\section*{The model and its electrodynamics}

\textbf{Student.} A gap suppresses excitations exponentially. Why should the penetration depth of a $d$-wave superconductor change linearly with temperature?

\textbf{Lecturer.} Because its gap passes through zero. Take uncoupled layers parallel to the $xy$ plane, with a cylindrical Fermi surface, electron density $n$, charge $-e$, mass $m$ and Fermi momentum $p_F=mv_F$. The normal density of states per spin and volume is $N_0=n/(mv_F^2)$. In BCS mean-field theory an excitation has the energy
\begin{equation}
E=\sqrt{\epsilon^2+\Delta^2},\qquad \Delta=\Delta_0\cos2\phi ,
\end{equation}
where $\epsilon$ is the band energy measured from the Fermi level, $\phi$ is the angle between the momentum and the $x$ axis, and $\Delta_0$ is much smaller than the Fermi energy. We hold $\Delta_0$ fixed, use SI units and work at $kT\ll\Delta_0$, with $k$ Boltzmann's constant. The Fermi function is $f(E)$, and $\langle\cdots\rangle$ is the average over $\phi$. At each of the four nodes $|d\Delta/d\phi|=2\Delta_0$, so for a quantity concentrated near them
\begin{equation}\label{nodes}
\langle\cdots\rangle=\frac{4}{2\pi}\int\frac{d\Delta}{2\Delta_0}\cdots=\frac{1}{\pi\Delta_0}\int d\Delta\cdots .
\end{equation}

\textbf{Student.} If the current is not a local function of the field, the decay is not exponential. What is the penetration depth then?

\textbf{Lecturer.} Let the sample fill $x>0$, with the field $B$ along $z$ and the vector potential $A$ along $y$, and define $\lambda=\int_0^\infty B\,dx/B(0)$. For a wave number $q$ along $x$ define the response $\rho$ by
\begin{equation}
j_q=-\frac{\rho(q,T)}{\mu_0\lambda_0^2}A_q,\qquad \lambda_0^2=\frac{m}{\mu_0ne^2}.
\end{equation}
At $q=0$, $\rho$ is the superfluid density $\rho_s$ in units of $n$. Let the surface reflect specularly. Reflection takes $\phi$ to $\pi-\phi$ and preserves $\Delta$, so we may continue $A$ evenly to $x<0$. Amp\`ere's law becomes $A''=-\mu_0j+2B(0)\delta(x)$, and its Fourier transform gives
\begin{equation}
\lambda=-\frac{A(0)}{B(0)}=\frac{2}{\pi}\int_0^\infty\frac{dq}{q^2+\rho(q,T)/\lambda_0^2}.
\end{equation}
Measure $q$ by an energy $\alpha$, and define
\begin{equation}
\alpha=\frac{\hbar v_Fq}{2\sqrt2},\qquad \xi_0=\frac{\hbar v_F}{\pi\Delta_0},\qquad \kappa=\frac{\lambda_0}{\xi_0},\qquad \alpha_0=\frac{\pi\Delta_0}{2\sqrt2\,\kappa},
\end{equation}
so that $q\lambda_0=\alpha/\alpha_0$. To first order in $\delta\rho=\rho(q,T)-\rho(q,0)$, the change $\Delta\lambda=\lambda(T)-\lambda(0)$ is
\begin{equation}\label{master}
\frac{\Delta\lambda}{\lambda_0}=\frac{2}{\pi\alpha_0}\int_0^\infty\frac{-\delta\rho\;d\alpha}{[(\alpha/\alpha_0)^2+\rho(q,0)]^2}.
\end{equation}
At $T=0$ the clean response depends on $q$ through $\alpha/\Delta_0$, and both routes will give it the value 1 at $q=0$. With $\rho(q,0)=1$, Eq.~\eqref{master} has two limits. In the local limit $\delta\rho$ is constant over $\alpha\lesssim\alpha_0$, and
\begin{equation}\label{local}
\frac{\Delta\lambda}{\lambda_0}=-\frac{\delta\rho}{2}.
\end{equation}
In the nonlocal limit $\delta\rho$ is concentrated at $\alpha\ll\alpha_0,\Delta_0$, and
\begin{equation}\label{nonlocal}
\frac{\Delta\lambda}{\lambda_0}=\frac{2J}{\pi\alpha_0},\qquad J=-\int_0^\infty\delta\rho\,d\alpha .
\end{equation}
Each route has to supply $\delta\rho$ and $J$.

\section*{First route: counting thermal excitations}

\textbf{Lecturer.} Start with a clean sample and a uniform flow $v_s=eA/m$ along $y$. Displacing the paired state by the momentum $mv_s$ produces the particle current $nv_s$ and shifts each excitation energy by the Doppler term $V=p_Fv_s\sin\phi$. The excitations are in equilibrium with the lattice, with occupation $f(E+V)$. Counting both spins,
\begin{equation}
n\rho v_s=nv_s+2N_0\int d\epsilon\,\langle v_F\sin\phi\,f(E+V)\rangle .
\end{equation}
The term of order $V^0$ averages to zero, and the term linear in $V$ gives $\rho=1+\int d\epsilon\,\langle2\sin^2\phi\,f'(E)\rangle$.

\textbf{Student.} That carries an angular weight, and the gap is anisotropic. You cannot replace it by a density of states.

\textbf{Lecturer.} The map $\phi\to\pi/2-\phi$ preserves $E$ and exchanges $\sin^2\phi$ with $\cos^2\phi$, so the weight may be replaced by 1. Changing the variable from $\epsilon$ to $E$ then gives
\begin{equation}\label{backflow}
\rho=1+\int_{-\infty}^\infty f'(E)\,\nu(E)\,dE,\qquad \nu(E)=\left\langle\mathrm{Re}\,\frac{|E|}{\sqrt{E^2-\Delta^2}}\right\rangle ,
\end{equation}
where $\nu$ is the density of states in units of $N_0$, continued as an even function. At $T=0$ we have $\rho=1-\nu(0)$, and an integration by parts gives the thermal part,
\begin{equation}\label{parts}
\delta\rho=-2\int_0^\infty f(E)\,\nu'(E)\,dE .
\end{equation}
For $0<E<\Delta_0$ the substitution $\Delta=E\sin\theta$ yields
\begin{equation}
\nu=\frac{2E}{\pi\Delta_0}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-(E/\Delta_0)^2\sin^2\theta}}=\frac{E}{\Delta_0}+\frac{E^3}{4\Delta_0^3}+\cdots .
\end{equation}
Thus $\nu(0)=0$, and the clean local depth at $T=0$ is $\lambda_0$. Energies above $\Delta_0$ carry the factor $e^{-\Delta_0/kT}$ and add no power of $T$. Expanding $f$ in powers of $e^{-E/kT}$ and integrating term by term gives
\begin{equation}\label{moments}
\int_0^\infty f\,dE=kT\ln2,\quad \int_0^\infty Ef\,dE=\frac{\pi^2}{12}(kT)^2,\quad \int_0^\infty E^2f\,dE=\frac32\zeta(3)(kT)^3,
\end{equation}
with $\zeta$ the Riemann zeta function. Equations \eqref{parts} and \eqref{local} become
\begin{equation}\label{linear}
\frac{\rho_s(T)}{\rho_s(0)}=1-2\ln2\,\frac{kT}{\Delta_0},\qquad \frac{\Delta\lambda}{\lambda(0)}=\ln2\,\frac{kT}{\Delta_0}
\end{equation}
to first order in $T$. The next term of the superfluid fraction is $-\frac94\zeta(3)(kT/\Delta_0)^3$.

\textbf{Student.} The linear term comes from the kink of $|E|$ at zero. Scattering would round that kink.

\textbf{Lecturer.} Model it by spreading every level into a Lorentzian $\gamma/[\pi(E^2+\gamma^2)]$ about its Doppler-shifted energy, with a constant half-width $\gamma\ll\Delta_0$. Equation~\eqref{backflow} then holds with $\nu$ convolved with the Lorentzian. The new $\nu(0)$ is of order $(\gamma/\Delta_0)\ln(\Delta_0/\gamma)$, so $\rho$ at $T=0$ remains 1 to leading order. The step $\nu'=\mathrm{sgn}(E)/\Delta_0$ becomes $2\arctan(E/\gamma)/(\pi\Delta_0)$, and
\begin{equation}\label{arctan}
\delta\rho=-\frac{4}{\pi\Delta_0}\int_0^\infty f(E)\arctan\frac{E}{\gamma}\,dE .
\end{equation}
For $kT\gg\gamma$ the arctangent tends to $\pi/2$ and the linear law returns. For $kT\ll\gamma$ it tends to $E/\gamma$, and Eq.~\eqref{moments} gives
\begin{equation}\label{dirty}
\delta\rho=-\frac{\pi(kT)^2}{3\gamma\Delta_0},\qquad \frac{\Delta\lambda}{\lambda_0}=\frac{\pi(kT)^2}{6\gamma\Delta_0}.
\end{equation}

\textbf{Student.} You still have a uniform flow. A flow that varies in space has no single Doppler shift.

\textbf{Lecturer.} Then treat the Doppler term as a perturbation of the Bogoliubov Hamiltonian $\epsilon\sigma_3+\Delta\sigma_1$, where the $\sigma_i$ are Pauli matrices in particle--hole space. The perturbation is $\sqrt2\,V\cos qx$ times the unit matrix, with $V$ and $v_s$ now root-mean-square values. At a node $|v_x|=v_F/\sqrt2$, so it couples $\epsilon$ to $\epsilon'=\epsilon\pm2\alpha$ with squared amplitude $V^2/2$. The accompanying change of $\Delta$ is smaller by the factor $2\Delta_0/(p_Fv_F)$, and we drop it. The squared overlaps of the level $E$ with the levels $\pm E'$, where $E'=\sqrt{\epsilon'^2+\Delta^2}$, are $(1\pm c)/2$ with $c=(\epsilon\epsilon'+\Delta^2)/(EE')$. For $\epsilon'=\epsilon+2\alpha$ the second-order sum is
\begin{equation}
\frac{1+c}{2(E-E')}+\frac{1-c}{2(E+E')}=-\frac{1}{2E}\left[1+\frac{E^2-\alpha^2}{\alpha(\epsilon+\alpha)}\right].
\end{equation}

\textbf{Student.} That diverges at $\epsilon=-\alpha$.

\textbf{Lecturer.} In the free energy the two degenerate levels enter together, as $[f(E)-f(E')]/(E-E')$, which is finite. Splitting this quotient into two terms prescribes a principal value for each. Put $\epsilon=E\cos\theta$ and $\Delta=E\sin\theta$. The principal-value average of $1/(\alpha+E\cos\theta)$ over $\theta$ is $(\alpha^2-E^2)^{-1/2}$ for $E<\alpha$ and zero for $E>\alpha$. The partner at $\epsilon-2\alpha$ contributes equally, so the mean level shift is
\begin{equation}
\delta E=-\frac{V^2w}{2E},\qquad w=\begin{cases}1-\sqrt{1-E^2/\alpha^2},&E<\alpha,\\ 1,&E\ge\alpha.\end{cases}
\end{equation}
By Eq.~\eqref{nodes} there are $(4N_0/\Delta_0)E\,dE$ excitation states per volume in $dE$, both spins included. The thermal part of the flow energy is therefore $-(2N_0V^2/\Delta_0)\int fw\,dE$. It equals $\frac12nmv_s^2\,\delta\rho$, and at the nodes $N_0V^2=\frac12nmv_s^2$. Hence
\begin{equation}\label{kernel}
\delta\rho=-\frac{2}{\Delta_0}\int_0^\infty f(E)\,w\,dE .
\end{equation}
For $\alpha\ll kT$ we have $w\to1$ and recover Eq.~\eqref{linear}, so in a clean sample the local limit requires $kT\gg\alpha_0$.

\textbf{Student.} But for $\alpha\gg kT$ I get $w\approx E^2/2\alpha^2$ and $\delta\rho\propto T^3/\alpha^2$. That is a cube, not a square.

\textbf{Lecturer.} It is a cube at fixed $q$, whereas $\lambda$ is an integral over $q$. Your $\alpha^{-2}$ tail shows that $\delta\rho$ is concentrated at $\alpha\lesssim kT$, so Eq.~\eqref{nonlocal} applies when $kT\ll\alpha_0$. A response linear in $T$ over a range of width proportional to $T$ gives a square. Explicitly, $\int_0^\infty w\,d\alpha=E+(\pi/2-1)E=\pi E/2$, and Eq.~\eqref{moments} gives
\begin{equation}\label{square}
J=\frac{\pi^3(kT)^2}{12\Delta_0},\qquad \frac{\Delta\lambda}{\lambda_0}=\frac{\pi^2(kT)^2}{6\alpha_0\Delta_0}=\frac{\sqrt2\,\pi}{3}\,\kappa\left(\frac{kT}{\Delta_0}\right)^2 .
\end{equation}

\section*{Second route: a sum over imaginary frequencies}

\textbf{Student.} All of that rests on a gas of excitations and a condensate that moves rigidly. Can you get the result without that picture?

\textbf{Lecturer.} Use the Kubo formula with the Matsubara energies $\omega_l=(2l+1)\pi kT$, for integer $l$, and the Green function $\mathcal G(\epsilon)=(i\omega_l-\epsilon\sigma_3-\Delta\sigma_1)^{-1}$. The current vertex is $v_F\sin\phi$ times the unit matrix. With $b=\frac12\hbar v_Fq\cos\phi$,
\begin{equation}
\rho=1+kT\sum_l\int d\epsilon\,\left\langle2\sin^2\phi\;\tfrac12\,\mathrm{tr}\,[\mathcal G(\epsilon+b)\,\mathcal G(\epsilon-b)]\right\rangle ,
\end{equation}
where the 1 is the diamagnetic term. Writing $R^2=\omega_l^2+\Delta^2$, the half trace is
\begin{equation}
\frac{\epsilon^2-b^2+\Delta^2-\omega_l^2}{D},\qquad D=[R^2+(\epsilon+b)^2][R^2+(\epsilon-b)^2].
\end{equation}
Residues give $\int d\epsilon\,\epsilon^2/D=\pi/(2R)$ and $\int d\epsilon/D=\pi/[2R(R^2+b^2)]$. The half trace therefore integrates to $\pi\Delta^2/[R(R^2+b^2)]$.

\textbf{Student.} That vanishes for $\Delta=0$ and leaves $\rho=1$. You have given the normal metal a Meissner effect.

\textbf{Lecturer.} The sum and the integral do not converge absolutely, so their order matters. Subtract the same expression for the normal metal, for which $\rho=0$. The diamagnetic term cancels, the difference converges absolutely, and we may integrate over $\epsilon$ first. With the spacing $h=2\pi kT$,
\begin{equation}\label{sum}
\rho=h\sum_{l\ge0}G\big((l+\tfrac12)h\big),\qquad G(\omega)=\left\langle\frac{2\sin^2\phi\;\Delta^2}{\sqrt{\omega^2+\Delta^2}\,(\omega^2+\Delta^2+b^2)}\right\rangle .
\end{equation}
As $T\to0$ the sum becomes $\int_0^\infty G\,d\omega$. At $q=0$ this is 1, since $\int_0^\infty\Delta^2(\omega^2+\Delta^2)^{-3/2}d\omega=1$ in every direction with $\Delta\ne0$. So $\delta\rho$ is the error of the midpoint rule for this integral.

\textbf{Student.} The midpoint rule has an error of order $h^2$. You will get $T^2$ in the clean case too.

\textbf{Lecturer.} For a smooth function $F$ that decays at infinity together with its derivatives, the Euler--Maclaurin formula does say
\begin{equation}\label{EM}
h\sum_{l\ge0}F\big((l+\tfrac12)h\big)-\int_0^\infty F\,d\omega=\frac{h^2}{24}F'(0)+O(h^4).
\end{equation}
But $G$ is singular at zero. At $q=0$ the symmetry $\phi\to\pi/2-\phi$ removes the angular weight. In terms of the complete elliptic integrals $\mathsf K$ and $\mathsf E$ with parameter (squared modulus) $\mu=\Delta_0^2/(\omega^2+\Delta_0^2)$,
\begin{equation}\label{log}
G=\frac{2}{\pi}\,\frac{\mathsf K(\mu)-\mathsf E(\mu)}{\sqrt{\omega^2+\Delta_0^2}}\;\simeq\;\frac{2}{\pi\Delta_0}\left(\ln\frac{4\Delta_0}{\omega}-1\right)\quad(\omega\ll\Delta_0).
\end{equation}
Split the sum after $N$ terms, with $N\gg1$ and $Nh\ll\Delta_0$. By Eq.~\eqref{EM} the upper part has an error of order $h/(N\Delta_0)$, which drops out relative to $h/\Delta_0$ for large $N$. In the lower part constants cancel between sum and integral, and the logarithm leaves $\delta\rho=-(2h/\pi\Delta_0)S(0)$. Here I define, for a shift $a\ge0$,
\begin{equation}
S(a)=\lim_{N\to\infty}\left[\sum_{l=0}^{N-1}\ln\left(l+\tfrac12+a\right)-\int_0^N\ln(u+a)\,du\right].
\end{equation}
The sum is $\ln\Gamma(N+a+\frac12)-\ln\Gamma(a+\frac12)$. Stirling's series,
\begin{equation}
\ln\Gamma(z+\tfrac12)=z\ln z-z+\tfrac12\ln2\pi-\frac{1}{24z}+\cdots ,
\end{equation}
applied at $z=N+a$, gives
\begin{equation}
S(a)=\tfrac12\ln2\pi+a\ln a-a-\ln\Gamma(a+\tfrac12).
\end{equation}
Since $\Gamma(\frac12)=\sqrt\pi$, we find $S(0)=\frac12\ln2$ and $\delta\rho=-2\ln2\,kT/\Delta_0$. With Eq.~\eqref{local} this is the linear law \eqref{linear}, and the $\ln2$ has come from Stirling's constant.

\textbf{Student.} There is no density of states here to broaden. Where does scattering enter?

\textbf{Lecturer.} A constant damping replaces $\omega_l$ by $\omega_l+\gamma$ for $\omega_l>0$. That shifts the argument of the logarithm by $a=\gamma/h$:
\begin{equation}\label{gammaform}
\delta\rho=-\frac{4kT}{\Delta_0}\,S\!\left(\frac{\gamma}{2\pi kT}\right).
\end{equation}
For $kT\gg\gamma$ we are back at $S(0)$. For $kT\ll\gamma$ Stirling's series gives $S\to1/(24a)$, so $\delta\rho=-\pi(kT)^2/(3\gamma\Delta_0)$, which is Eq.~\eqref{dirty}. The damping has moved the singularity away from the end of the interval, and your $h^2$ estimate now holds.

\textbf{Student.} And nonlocality? With $b$ in the denominator, Eq.~\eqref{log} is lost.

\textbf{Lecturer.} Choose a cutoff $\Lambda$ with $kT\ll\Lambda\ll\Delta_0$. At each fixed $\alpha$, directions with $|\Delta|>\Lambda$ contribute functions that are even in $\omega$ and analytic at zero. Their odd derivatives vanish there, so they add no power of $T$ to the Euler--Maclaurin series, and we drop them from $G$. In the remaining directions $2\sin^2\phi\to1$ and $b^2\to\alpha^2$. We need $J$, so integrate this remaining part over $\alpha$ before summing. Equation~\eqref{nodes} and $\int_0^\infty d\alpha/(R^2+\alpha^2)=\pi/(2R)$ give
\begin{equation}\label{slope}
F(\omega)=\int_0^\infty G\,d\alpha=\frac{1}{\Delta_0}\int_0^\Lambda\frac{\Delta^2\,d\Delta}{\omega^2+\Delta^2}=\frac{\Lambda-\omega\arctan(\Lambda/\omega)}{\Delta_0}.
\end{equation}
This function is smooth for $\omega\ge0$, with $F'(0)=-\pi/(2\Delta_0)$ for any cutoff. Equation~\eqref{EM} gives
\begin{equation}
J=\frac{(2\pi kT)^2}{24}\,\frac{\pi}{2\Delta_0}=\frac{\pi^3(kT)^2}{12\Delta_0}.
\end{equation}
With the cutoff gone, $kT$ sets the range of $\alpha$ that contributes. For $kT\ll\alpha_0$, Eq.~\eqref{nonlocal} therefore reproduces Eq.~\eqref{square}.

\section*{The two crossovers}

\textbf{Student.} Now I have two quadratic laws. Where does each begin, and which one wins?

\textbf{Lecturer.} Define each crossover as the temperature at which the quadratic asymptote equals the linear one. Equations \eqref{linear}, \eqref{dirty} and \eqref{square} give
\begin{equation}
kT^*_{\rm imp}=\frac{6\ln2}{\pi}\,\gamma,\qquad kT^*_{\rm nl}=\frac{3\ln2}{\sqrt2\,\pi}\,\frac{\Delta_0\xi_0}{\lambda_0},
\end{equation}
with prefactors 1.32 and 0.468. When both effects are present, replace $\omega$ by $\omega+\gamma$ in Eq.~\eqref{slope}. For $\omega+\gamma\ll\Lambda$ that function is linear, so the shift leaves its slope, and hence $J$, unchanged. The contributing range of $\alpha$ now extends to the larger of $kT$ and $\gamma$. If both are much smaller than $\alpha_0$, the nonlocal law \eqref{square} holds to leading order, even below $T^*_{\rm imp}$.

Compare the two crossovers, each acting alone, by plotting $\Delta\lambda$ divided by the linear law \eqref{linear} against $T/T^*$, with $T^*$ the respective crossover temperature and $kT\ll\Delta_0$ throughout. The scattering curve is Eq.~\eqref{gammaform} in the local limit, and the nonlocal curve is Eq.~\eqref{master} with the clean response \eqref{kernel} and $\rho(q,0)=1$, as is appropriate for $\kappa\gg1$. The two have nearly the same shape and are broad: at $T^*$, where the asymptotes meet, $\Delta\lambda$ is only about half of what either asymptote gives.

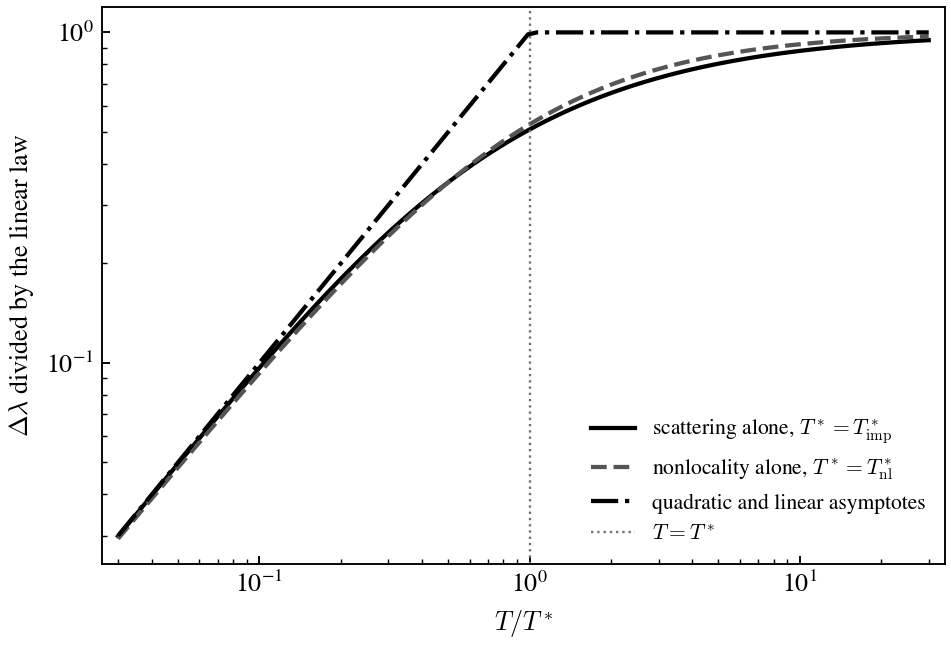

Take a model layered oxide with the assumed parameters $\Delta_0=$ 0.3 meV, $\lambda_0=$ 150 nm, $\kappa=$ 2.5 and $\gamma=$ 0.003 meV. The model has $T^*_{\rm imp}=$ 0.0461 K and $T^*_{\rm nl}=$ 0.652 K. Its ratio $\gamma/\alpha_0$ is 0.0225, so nonlocality dominates. The leading low-temperature term of $\Delta\lambda$ is $T^2$ times 45.8 nm/K$^2$, where the clean local formula would give $T$ times 29.9 nm/K.

\textbf{Student.} Then I should find that linear slope by warming the model above $T^*_{\rm nl}$.

\textbf{Lecturer.} The linear law was derived for $\gamma,\alpha_0\ll kT\ll\Delta_0$. In this model $\Delta_0/\alpha_0$ is 2.25, less than 3, so no temperature satisfies both strong inequalities. A linear window requires $\kappa\gg1$ as well as $\gamma\ll\Delta_0$.

\section*{What each route assumes}

\textbf{Student.} The routes agree, but could they share a premise that decides the answer?

\textbf{Lecturer.} They share the model: mean-field pairing, a cylindrical Fermi surface, excitations that are independent fermions in equilibrium with the lattice, and a gap that keeps its form in a weak flow and up to the surface. They also share Eq.~\eqref{master}, with its specular surface normal to an antinodal direction. The gap enters the leading terms through its slope at the nodes, so another gap shape with the same four nodes and slope $s=|d\Delta/d\phi|$ replaces $\Delta_0$ by $s/2$ in Eq.~\eqref{linear}. The orientation matters too. For a surface parallel to the layers the wave vector is perpendicular to every Fermi velocity, so $b=0$ and the nonlocal crossover is absent from this model.

The first route adds that the clean ground state carries the full current $nv_s$. In a clean sample its expansion in the Doppler term requires $p_Fv_s\ll kT$. It puts scattering in as a Lorentzian line shape, and spatial variation through second-order perturbation theory near the nodes.

The second route takes the limit of weak field at the outset, through the Kubo formula. It adds that the normal metal has no superfluid response, and from this it derives $\rho=1$ for the clean ground state at $q=0$. It uses no occupation numbers. It puts scattering in as a constant shift of the frequency, with the current vertex unchanged.

\textbf{Student.} Are those two descriptions of scattering different assumptions?

\textbf{Lecturer.} They are the same one. For $\omega>0$, convolving $1/(i\omega-E)$ with the Lorentzian gives $1/[i(\omega+\gamma)-E]$, so Eqs.~\eqref{arctan} and \eqref{gammaform} are two forms of one function. In both, $\gamma$ is an input, the width of the levels near the nodes, and the coefficient in Eq.~\eqref{dirty} rests on its being independent of energy.

\textbf{Student.} Both routes also froze $\Delta_0$. If it fell linearly with $T$, it could compete with the terms you kept.

\textbf{Lecturer.} For a pair interaction proportional to $\cos2\phi\cos2\phi'$, the clean weak-coupling gap equation holds $\langle\cos^22\phi\int d\epsilon\,(1-2f)/2E\rangle$ constant, with a fixed cutoff on $\epsilon$. A change $\delta\Delta_0$ alters the part without $f$ by $-\delta\Delta_0/(2\Delta_0)$. By Eq.~\eqref{nodes} the part with $f$ is $-\Delta_0^{-3}\int_0^\infty E^2f\,dE$. The two must add to zero, so Eq.~\eqref{moments} gives
\begin{equation}
\frac{\delta\Delta_0}{\Delta_0}=-3\zeta(3)\left(\frac{kT}{\Delta_0}\right)^3 .
\end{equation}
This is of higher order than both the linear law \eqref{linear} and the nonlocal quadratic law \eqref{square}.